The 3 L_occ rule for the auxiliary basis in atoms

An explicitly correlated (F12) calculation multiplies pairs of occupied orbitals by a function f of the distance between two electrons. Its matrix elements contain integrals over three electrons. A resolution of the identity (RI) turns these into sums of products of two-electron integrals, with an auxiliary basis as the summation range. We show that, for the three-electron integral in the Coulomb coupling V of a closed-shell atom, this sum stops at the angular momentum 3 L_occ, where L_occ is the largest angular momentum of an occupied orbital. We then find the limit for a frozen core, which is lower when no correlated orbital has the angular momentum L_occ.

1. Premises and conventions

We use atomic units: lengths in bohr, energies in hartree. The arguments 1, 2, 3 stand for electron positions, r₁ is a distance from the nucleus, Ω₁ a direction, and r₁₂ the distance between electrons 1 and 2. All orbitals are spatial functions, and

⟨ij|h|kl⟩ = ∫∫ i*(1) j*(2) h(r₁₂) k(1) l(2) d1 d2.

The derivation rests on four premises.

(a) The atom has finitely many closed shells. Its occupied orbitals are bounded, orthonormal and centred on the nucleus. Each has the form m = R_m(r) Y_m(Ω), with a real radial function shared by its shell and a normalised spherical harmonic Y_m = Y(L_m,M_m) in the Condon–Shortley phase convention. Here L and M are quantum numbers of one electron.

(b) The correlation factor f is real and bounded and depends on r₁₂ alone. The Coulomb interaction is g = 1/r₁₂.

(c) The projector O = Σ_m |m⟩⟨m| contains all occupied orbitals. The labels i, j, k, l denote correlated orbitals. A frozen orbital is absent from these four labels but stays in O.

(d) The auxiliary functions p′ are orthonormal and centred on the nucleus, each a radial function times Y(L′,M′). All functions with the same L′ form a channel. Every channel that is included has all 2L′+1 values of M′ and a complete set of radial functions.

2. Where the three-electron integral comes from

The operator Q = (1 − O₁)(1 − O₂), whose subscripts name the electron acted on, makes a pair function orthogonal to every occupied orbital in both coordinates. The Coulomb coupling of the projected pair function Q f|ij⟩ to the pair |kl⟩ is V = ⟨ij|f Q g|kl⟩. Multiplying out Q = 1 − O₁ − O₂ + O₁O₂ gives

V = ⟨ij|fg|kl⟩ − X(ij,kl) − X(ji,lk) + Σ_(m,n) ⟨ij|f|mn⟩⟨mn|g|kl⟩,  (1)

where m and n are occupied and X(ij,kl) = ⟨ij|f O₁ g|kl⟩. The O₂ term became X(ji,lk) by exchanging the names of the two electrons.

The first and last terms of (1) consist of two-electron integrals. In X, the single projector brings its own integration variable:

X(ij,kl) = Σ_m ∫∫∫ i*(1) m(1) f(r₁₂) j*(2) l(2) g(r₂₃) m*(3) k(3) d1 d2 d3.  (2)

This is the three-electron integral to be resolved.

3. Inserting the resolution of the identity

Carry out the integrations over electrons 1 and 3 first. Define two functions of the remaining position:

u_m(2) = j(2) ∫ m*(1) f(r₁₂) i(1) d1,
v_m(2) = l(2) ∫ m*(3) g(r₂₃) k(3) d3.  (3)

Then X = Σ_m ⟨u_m|v_m⟩, a sum of ordinary overlaps.

The first integral in (3) is bounded because f is bounded and the orbitals are normalised. The second is the Coulomb potential of a bounded, integrable density, so it is bounded too. Hence u_m and v_m are square integrable, and Parseval's theorem applies to the auxiliary basis with all channels included:

⟨u_m|v_m⟩ = Σ_p′ ⟨u_m|p′⟩⟨p′|v_m⟩.

By (3), ⟨p′|u_m⟩ = ⟨mp′|f|ij⟩ and ⟨p′|v_m⟩ = ⟨mp′|g|kl⟩. Therefore

X(ij,kl) = Σ_(m,p′) ⟨ij|f|mp′⟩⟨mp′|g|kl⟩.  (4)

The remaining task is to find which channels contribute to (4).

4. Separating radii from angles

Let h be either f or g. Since r₁₂² = r₁² + r₂² − 2r₁r₂x, with x the cosine of the angle between the two positions, h can be expanded in Legendre polynomials:

h(r₁₂) = Σ_λ h_λ(r₁,r₂) P_λ(x),
h_λ = [(2λ+1)/2] ∫ h P_λ(x) dx, with x from −1 to 1.  (5)

For the Coulomb interaction, and for the Gaussian factor f = exp(−γr₁₂²) with γ > 0 that we use in the examples, the coefficients are

g_λ = r_min^λ / r_max^(λ+1),
f_λ = (2λ+1) exp[−γ(r₁² + r₂²)] √(π/(2z)) I_(λ+1/2)(z).  (6)

Here r_min and r_max are the smaller and larger of r₁ and r₂, z = 2γr₁r₂, and I is the modified Bessel function of the first kind. Both coefficients are positive for every λ at nonzero radii. The series (5) is therefore infinite, and any termination has to come from the orbitals.

The addition theorem separates the two directions:

P_λ(x) = [4π/(2λ+1)] Σ_μ Y*(λ,μ; Ω₁) Y(λ,μ; Ω₂).

Inserting it into a two-electron integral gives

⟨mp′|h|ij⟩ = Σ_(λ,μ) [4π/(2λ+1)] ρ_λ B₁ B₂,  (7)

with one radial and two angular factors:

ρ_λ = ∫∫ R_m(r₁) R_i(r₁) h_λ(r₁,r₂) R_p′(r₂) R_j(r₂) r₁² r₂² dr₁ dr₂,
B₁ = ∫ Y_m* Y*(λ,μ) Y_i dΩ,
B₂ = ∫ Y*(L′,M′) Y(λ,μ) Y_j dΩ.

5. The triangle and parity rules

Complex conjugation keeps the angular momentum, because Y*(L,M) = (−1)^M Y(L,−M). Both angular factors are thus, up to sign, Gaunt integrals:

∫ Y(L₁,M₁) Y(L₂,M₂) Y(L₃,M₃) dΩ
= √[(2L₁+1)(2L₂+1)(2L₃+1)/(4π)] W(L₁,L₂,L₃; 0,0,0) W(L₁,L₂,L₃; M₁,M₂,M₃),

where W is the Wigner 3j symbol. It vanishes unless |L₁ − L₂| ≤ L₃ ≤ L₁ + L₂, which is the triangle rule. Inversion through the nucleus multiplies the integrand by (−1)^(L₁+L₂+L₃), so the integral also vanishes unless L₁ + L₂ + L₃ is even. This is the parity rule.

A nonzero term of (7) must therefore satisfy

|L_i − L_m| ≤ λ ≤ L_i + L_m, with L_i + L_m + λ even,
|L_j − λ| ≤ L′ ≤ L_j + λ, with L_j + λ + L′ even.  (8)

The first line cuts off the infinite series in λ. The second passes that limit on to the auxiliary function. Chaining the upper limits, and adding the two even sums, gives

L′ ≤ L_m + L_i + L_j, with L′ + L_m + L_i + L_j even.

The same steps applied to ⟨mp′|g|kl⟩ give

L′ ≤ L_m + L_k + L_l, with L′ + L_m + L_k + L_l even.

6. The rule

Each term of (4) is a product of these two integrals and vanishes if either does. The smaller limit therefore decides. Since none of the five occupied angular momenta exceeds L_occ,

L′ ≤ L_m + min(L_i + L_j, L_k + L_l) ≤ 3 L_occ.  (9)

The parity conditions add that, for a given m, the contributing L′ are all even or all odd. They also make X vanish if L_i + L_j and L_k + L_l differ in parity.

The bound is unchanged when i is swapped with j and k with l, so it covers both single-projector terms of (1). Under premises (a) to (d), dropping all channels above 3 L_occ leaves V unchanged:

Highest occupied type | L_occ | Last channel needed
s | 0 | L′ = 0 (s functions)
p | 1 | L′ = 3 (f functions)
d | 2 | L′ = 6 (i functions)
f | 3 | L′ = 9

7. The limit can be reached

To see that the factor 3 cannot be lowered in general, let a single shell have L = L_occ, with a positive radial function. Let i = j = k = l be its orbital with M = L, and take the Gaussian f.

By (9), lower shells in the projector cannot reach L′ = 3L. For m in the top shell, (8) requires λ = 2L in both integrals of (4). The two then carry the same angular factor. Each m contributes the squared modulus of that factor times a common radial integral, which is positive by (6). No cancellation is possible.

It remains to find one nonzero angular factor. Take M_m = −L, and recall that Y(L,L) is a constant times Y(1,1)^L. The product m* i is then proportional to Y(2L,2L). By (5) and the addition theorem, the integration in (3) preserves this angular dependence. Multiplication by j turns it into Y(3L,3L). So u_m and v_m lie wholly in the channel L′ = 3L, and that channel makes a positive contribution to X.

8. A frozen core

Let L_corr be the largest angular momentum among the correlated orbitals. By premise (c), it limits L_i, L_j, L_k and L_l, while L_m still runs up to L_occ. Equation (9) becomes

L′ ≤ L_occ + 2 L_corr.  (10)

Suppose that a single s orbital, with radial function R_s, is correlated. With L_i = L_j = 0, the first line of (8) forces λ = L_m and the second forces L′ = λ. Each shell in the projector thus feeds the one channel that has its own angular momentum.

For such a shell, with L_m = L, define

F(r) = ∫ R_m(r₁) R_s(r₁) f_L(r₁,r) r₁² dr₁,

and G(r) likewise with g_L in place of f_L. In (3), the two s harmonics supply 1/(4π) and the addition theorem supplies 4π/(2L+1). Hence

u_m = R_s F Y_m*/(2L+1) and v_m = R_s G Y_m*/(2L+1).

Their overlap is the same for all 2L+1 orbitals of the shell, which therefore contributes

X_shell = [1/(2L+1)] ∫ R_s(r)² F(r) G(r) r² dr.  (11)

9. Numerical illustration: calcium with frozen 3s and 3p

Take Ca in the configuration 1s² 2s² 2p⁶ 3s² 3p⁶ 4s². Correlate the 4s pair, and freeze 3s, 3p and the inner shells while keeping them in the projector. Then L_occ = 1, and the general rule allows channels up to L′ = 3. But L_corr = 0, so (10) stops the sum at L′ = 1.

For the numbers we use a model with the shells 3s, 3p and 4s. The inner shells, which by section 8 feed the same two channels, are left out of it. We assume the Gaussian exponents a = 0.5 bohr⁻² for the frozen shells and b = 0.04 bohr⁻² for the valence shell, and a correlation factor f = exp(−γr₁₂²) with an assumed γ = 0.2 bohr⁻². All values below belong to this model. With χ_a = 2(2a)^(3/4) π^(−1/4) exp(−ar²), and χ_b likewise, the normalised radial functions are

R_3s = χ_a,
R_3p = [8(2a)^(5/2)/(3√π)]^(1/2) r exp(−ar²),
R_4s = (χ_b − Sχ_a)/√(1 − S²).

The overlap S = [2√(ab)/(a+b)]^(3/2) = 0.379 of χ_a and χ_b makes 4s orthogonal to 3s.

Each product R_m R_4s is a sum of terms r^L exp(−σr²). One such term contributes

to F: (2L+1) [√π/4] (σ+γ)^(−3/2) [γr/(σ+γ)]^L exp[−σγr²/(σ+γ)],
to G: [(2L+1)/(2σ)] r^(−L−1) ∫₀^r y^(2L) exp(−σy²) dy.

The first follows by completing the square in the three-dimensional integral of (3). The second follows by splitting the radial range at r₁ = r and integrating by parts. One numerical quadrature per shell then gives (11).

As a check without any channel expansion, we evaluate (2) directly, using 1/r₂₃ = (2/√π) ∫₀^∞ exp(−t²r₂₃²) dt. For Gaussians with exponents σ₁, σ₂, σ₃ on the three electrons, each Cartesian direction has a quadratic form with the symmetric matrix

A₁₁ = σ₁ + γ, A₂₂ = σ₂ + γ + t², A₃₃ = σ₃ + t²,
A₁₂ = −γ, A₂₃ = −t², A₁₃ = 0.

Its determinant is D₀ + D₁t², where D₀ = κσ₃, D₁ = κ + (σ₁+γ)σ₃ and κ = σ₁σ₂ + γ(σ₁+σ₂). The integral over all nine coordinates is π^(9/2) (det A)^(−3/2). Summing over a p shell brings in the scalar product of positions 1 and 3, which multiplies this by (3/2)(A⁻¹)₁₃ = 3γt²/(2 det A). The t integration, with its factor 2/√π, gives for s and p shells

J₀ = 2π⁴/(D₀√D₁) and J₁ = γπ⁴/(D₀ D₁^(3/2)).

A shell contributes (2L+1)/(4π)³ times the sum of the J_L, weighted by the Gaussian coefficients of R_m R_4s for electrons 1 and 3 and of R_4s² for electron 2. Since f is dimensionless, X is an energy, quoted here in meV:

Shell in projector | Channel L′ | RI, from (11) | Direct, from (2)
3s | 0 | 2.4415 | 2.4415
4s | 0 | 329.52 | 329.52
3p | 1 | 9.3236 | 9.3236
Sum | 0 and 1 | 341.28 | 341.28

The s and p channels together reproduce the three-electron integral. An auxiliary basis of s functions would miss the 3p term, which is 2.73 percent of X. Because X enters (1) twice with a minus sign, V would then be too high by 18.6 meV. The frozen 3p shell thus requires p functions in the auxiliary basis even though both correlated electrons are in an s orbital, while d, f and higher functions contribute zero.

The 3p contribution builds up mainly outside the node of the 4s orbital at $r$ = 1.42 bohr, where all three curves vanish through their common factor $R_{4s}^2$. The curves are the integrand of (11), including its factor 1/(2L+1), for a = 0.5 bohr⁻², b = 0.04 bohr⁻² and γ = 0.2 bohr⁻², with those of the frozen shells enlarged tenfold. Before enlargement, their net areas are the entries of the table, and the 3p area of 9.32 meV is the part of X that an auxiliary basis of s functions would miss.

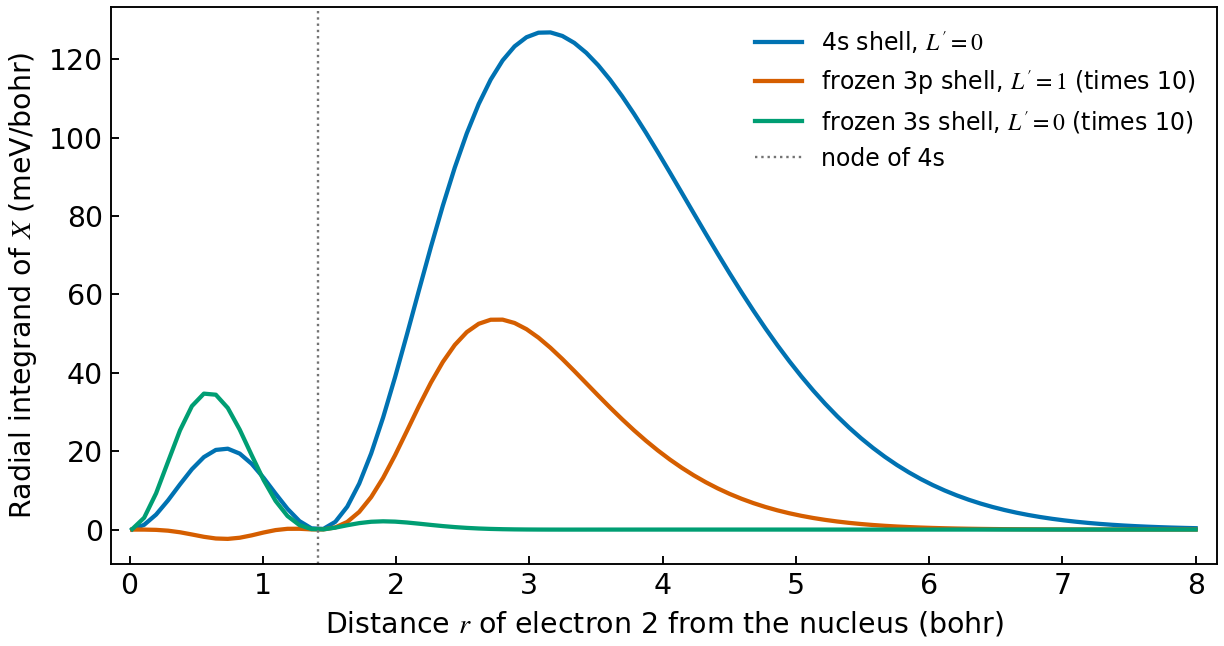

